## Tilt of a partly relaxed layer: limits and scaling

### Geometry and premises

A cubic layer of thickness $h$ lies on a much thicker (001) substrate and has a flat, traction-free surface. Its lattice parameter $a$ exceeds that of the substrate by the fraction $f>0$. We use linear elasticity and work to first order in strains and rotations. The axes are $x\parallel[110]$, $y\parallel[\bar110]$ and $z\parallel[001]$, with $z$ pointing out of the substrate.

Straight misfit dislocations run along $y$ in the interface, with spacing $D$ and density $\rho=1/D$. The Burgers vector is defined as the elastic displacement that the layer gains relative to the substrate when a line is passed in the $+x$ direction. The 60° lines that relieve compression have the vectors $\tfrac a2[1,0,\pm1]$ and $\tfrac a2[0,1,\pm1]$, of length $b=a/\sqrt2$. Projection on the axes gives

$$b_x=\frac b2,\qquad |b_y|=\frac b2,\qquad b_z=\pm\frac{b}{\sqrt2}.\tag{1}$$

The screw components $b_y$ are taken to average to zero. If $\rho_+$ and $\rho_-$ are the densities of lines with the two signs of $b_z$, the imbalance is $m=(\rho_+-\rho_-)/\rho$, with $-1\le m\le1$.

### The tilt

Let $\beta_{ij}$ be the laterally averaged gradient, along $j$, of the layer's elastic displacement along $i$. Summing the Burgers vectors passed per unit length gives

$$\beta_{xx}=-f+\delta,\qquad \delta=\frac{\rho b}{2},\qquad \beta_{zx}=\frac{m\rho b}{\sqrt2},$$

where $\delta$ is the relieved strain. Mechanical equilibrium and the free surface make the mean shear stress $C_{44}(\beta_{xz}+\beta_{zx})$ vanish at every depth. Hence $\beta_{xz}=-\beta_{zx}$, which is a rigid rotation about $y$. Counting the angle $\omega=\beta_{zx}$ positive when the (001) planes rise toward $+x$, and eliminating $\rho$, we obtain

$$\boxed{\omega=\sqrt2\,m\,\delta.}\tag{2}$$

The factor $\sqrt2$ is $|b_z|/b_x$, and the elastic constants do not enter. Equal populations give zero tilt at any degree of relaxation.

A second array, running along $x$ with the same density, adds a tilt about the other axis. For imbalances $m_1$ and $m_2$ the total angle is $\sqrt2\,\delta\,(m_1^2+m_2^2)^{1/2}$, which is at most $2\delta$. Below, $\omega$ denotes the tilt from one array.

### Dimensionless groups

To find $\delta$ we adopt an equilibrium model with two orthogonal arrays of equal density. Both crystals are isotropic, with shear modulus $G$ and Poisson ratio $\nu>0$. The imbalance is held fixed, and the line energy $\Gamma$ is assumed independent of it. The energy per unit area is

$$E=Mh(f-\delta)^2+2\rho\Gamma,\qquad \Gamma=\frac{Gb^2(1-\nu/4)}{4\pi(1-\nu)}\ln\frac{R}{r_0},\tag{3}$$

where $M=2G(1+\nu)/(1-\nu)$ is the biaxial modulus and $r_0$ is a core radius. For the outer cutoff we assume $1/R=1/h+\pi/D$, so that the surface screens sparse lines and the neighbours screen dense ones.

The tilt depends on $h$, $b$, $r_0$, $G$, $f$, $\nu$ and $m$. No other quantity in this list carries the dimension of stress, so $G$ drops out. The three lengths give two ratios, leaving five pure numbers. Introduce

$$H=\frac{2\pi fh}{b},\qquad p=\frac{2\pi fr_0}{b},\qquad k=\frac{1-\nu/4}{2(1+\nu)},$$

together with the degree of relaxation $\eta=\delta/f$ and the crowding $u=H\eta=\pi h/D$. Equation (3) becomes

$$\frac{E}{Mhf^2}=(1-\eta)^2+\frac{2k\eta}{H}\ln\frac{H}{p(1+H\eta)}.\tag{4}$$

Its second derivative in $\eta$ is $2-2k[(1+u)^{-1}+(1+u)^{-2}]$. For $u\ge0$ this is at least $2(1-2k)=5\nu/[2(1+\nu)]>0$, so the minimum is unique. Where the minimum has $\eta>0$, it obeys

$$H-k\ln\frac Hp=u-k\left[\ln(1+u)+\frac{u}{1+u}\right].\tag{5}$$

The tilt therefore has the scaling form

$$\omega=\sqrt2\,mf\,\eta(H,p,k).\tag{6}$$

Its scale is $mf$, and the natural unit of thickness is $b/2\pi f$.

### Small and large misfit

We consider $H>k$, where the left side of Eq. (5) increases with $H$. The right side rises from zero with $u$, so relaxation and tilt begin at the critical value given by

$$H_c=k\ln\frac{H_c}{p}.\tag{7}$$

With $\zeta=H_c/k$ and $\Lambda=\ln(k/p)$, this reads $\zeta-\ln\zeta=\Lambda$. A root $\zeta>1$ exists for $\Lambda>1$, that is, for $f<f_*=kb/(2\pi e\,r_0)$, which we assume from here on.

For $f\ll f_*$, $\Lambda$ is large and iteration gives the critical thickness

$$h_c=\frac{kb}{2\pi f}\left[\Lambda+\ln\Lambda+\frac{\ln\Lambda}{\Lambda}+\dots\right].$$

The thickness range without tilt thus grows as $f^{-1}\ln(1/f)$. For $f$ close to $f_*$, expansion about $\zeta=1$ gives instead $\zeta\simeq1+\sqrt{2\ln(f_*/f)}$.

### Thin and thick layers

Just above threshold, put $h=h_c(1+t)$ with $t\ll1$. To second order Eq. (5) is

$$(H_c-k)\,t+\tfrac12kt^2=(1-2k)\,u+\tfrac32ku^2.$$

The solution is $u=u_1t+u_2t^2$, with

$$u_1=\frac{H_c-k}{1-2k},\qquad u_2=\frac{k(1-3u_1^2)}{2(1-2k)}.$$

Dividing by $H=H_c(1+t)$ gives

$$\omega=\sqrt2\,mf\,\frac{u_1}{H_c}\,t\,\bigl[1-Ct+O(t^2)\bigr],\qquad C=1-\frac{u_2}{u_1}.\tag{8}$$

The tilt starts continuously and is linear in the excess thickness for $t\ll1/|C|$.

For thick layers, rewrite Eq. (5) with $A=\ln(1/p)-1$, which is positive for $f<f_*$:

$$1-\eta=\frac kH\left[A-\ln\left(\eta+\frac1H\right)+\frac{1}{1+H\eta}\right].$$

At lowest order $\eta=1-kA/H$. Inserting this on the right turns the bracket into $A+kA/H$, so

$$\omega=\sqrt2\,mf\left[1-\frac{kA}{H}-\frac{k^2A}{H^2}+O(H^{-3})\right].\tag{9}$$

The tilt saturates at $\omega_\infty=\sqrt2\,mf$, with a deficit that falls as $1/h$. This limit is independent of $b$, of the core radius and of the elastic constants.

We place the crossover between the two regimes at $u=1$, where the two terms of $1/R$ are equal. There $\eta=1/H_\times$, and Eq. (5) gives

$$H_\times=1+k\left[\ln\frac{H_\times}{2p}-\frac12\right].\tag{10}$$

### Small and large imbalance

Suppose that the lines are equally spaced and that each takes its sign $s_i=\pm1$ independently, with mean $m$ and hence variance $1-m^2$. A window of width $L\gg h,D$ holds $N=2\delta L/b$ lines. Its mean tilt is $(b/\sqrt2L)\sum_is_i$. The expectation value is Eq. (2), and the standard deviation is

$$\sigma=\sigma_0\sqrt{1-m^2},\qquad \sigma_0=\sqrt{\frac{b\delta}{L}}.\tag{11}$$

For $|m|\ll1$, $\sigma\simeq\sigma_0(1-m^2/2)$. A population that is balanced on average therefore has local tilts of either sign, which scale as $\sqrt{\delta/L}$. Near complete imbalance, write $m=1-2q$ with a minority fraction $q\ll1$. Then $\omega=\sqrt2\,\delta(1-2q)$ and $\sigma\simeq2\sigma_0\sqrt q\,(1-q/2)$.

The systematic tilt equals the scatter when $Nm^2=1-m^2$, that is, at

$$|m|=m_*=\frac{1}{\sqrt{N+1}}.\tag{12}$$

Below $m_*$ the scatter between windows exceeds the mean tilt.

### Numbers for Ge$_{1-c}$Sn$_c$ with $c$ = 0.1 on Ge(001)

We represent this layer by a model with an assumed misfit $f$ = 0.015, an assumed $b$ = 0.4 nm, an assumed core radius $r_0$ = 0.2 nm and an assumed imbalance $m$ = 0.2. For both crystals we take the cube-axis Poisson ratio of Ge, $\nu=C_{12}/(C_{11}+C_{12})$ = 0.271, from the compiled values $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (Råsander 2015). The results that follow are those of this model.

The groups are $k$ = 0.367 and $p$ = 0.0471, the unit of thickness is 4.24 nm, and $f_*$ = 0.0429 exceeds the assumed misfit. Equation (7) gives $h_c$ = 5.01 nm. In Eq. (8), $u_1/H_c$ = 2.59 and $C$ = 7.08, so the linear law requires $h-h_c$ to be small compared with 0.71 nm. The crossover of Eq. (10) lies at 8.16 nm, where $\eta$ = 0.520.

The table lists the numerical solution of Eq. (5) and, for comparison, the bracket of Eq. (9) through order $H^{-2}$.

| $h$ (nm) | $H$ | $\eta$, Eq. (5) | $\eta$, Eq. (9) | $D$ (nm) | $\omega$ (degrees) |
|---|---|---|---|---|---|
| 6 | 1.41 | 0.276 | 0.329 | 48.3 | 0.0671 |
| 10 | 2.36 | 0.625 | 0.630 | 21.3 | 0.152 |
| 30 | 7.07 | 0.888 | 0.888 | 15.0 | 0.216 |
| 100 | 23.6 | 0.968 | 0.968 | 13.8 | 0.235 |

In the three rows above the crossover thickness, the expansion agrees with the full solution to within 2%. The tilt approaches $\omega_\infty$ = 0.243°, against 1.22° for a population of a single sign.

Solving Eq. (5) at each thickness and inserting $\eta$ into Eq. (6) gives the tilt plotted here for $f$ = 0.015 and $m$ = 0.2, together with the expansion of Eq. (9). The tilt is zero up to $h_c$ = 5.01 nm, rises steeply through the crossover at 8.16 nm, and then approaches $\omega_\infty$ with a deficit that falls as $1/h$. The expansion follows the full solution closely above the crossover, but overestimates the tilt below it and does not vanish at $h_c$.

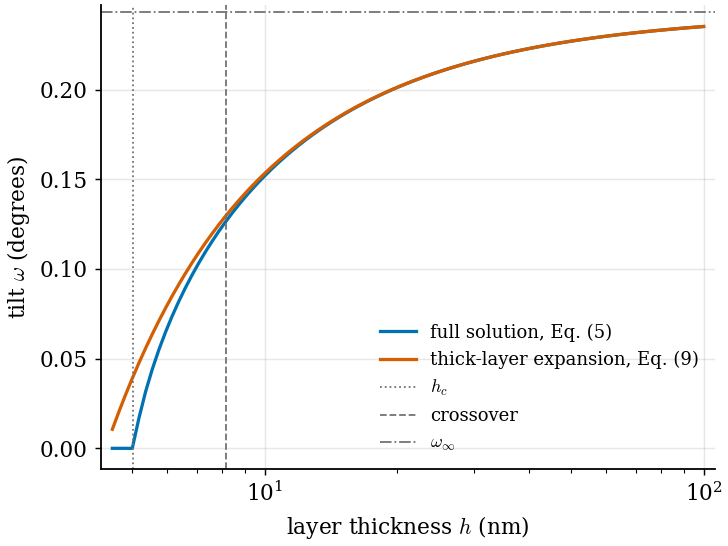

For the layer of thickness 30 nm, a window of width 5000 nm holds about 330 lines. The scatter is $\sigma$ = 0.0579° about the mean of 0.216°, and $m_*$ = 0.0547. The assumed imbalance exceeds $m_*$, so the systematic tilt is larger than the scatter in this window.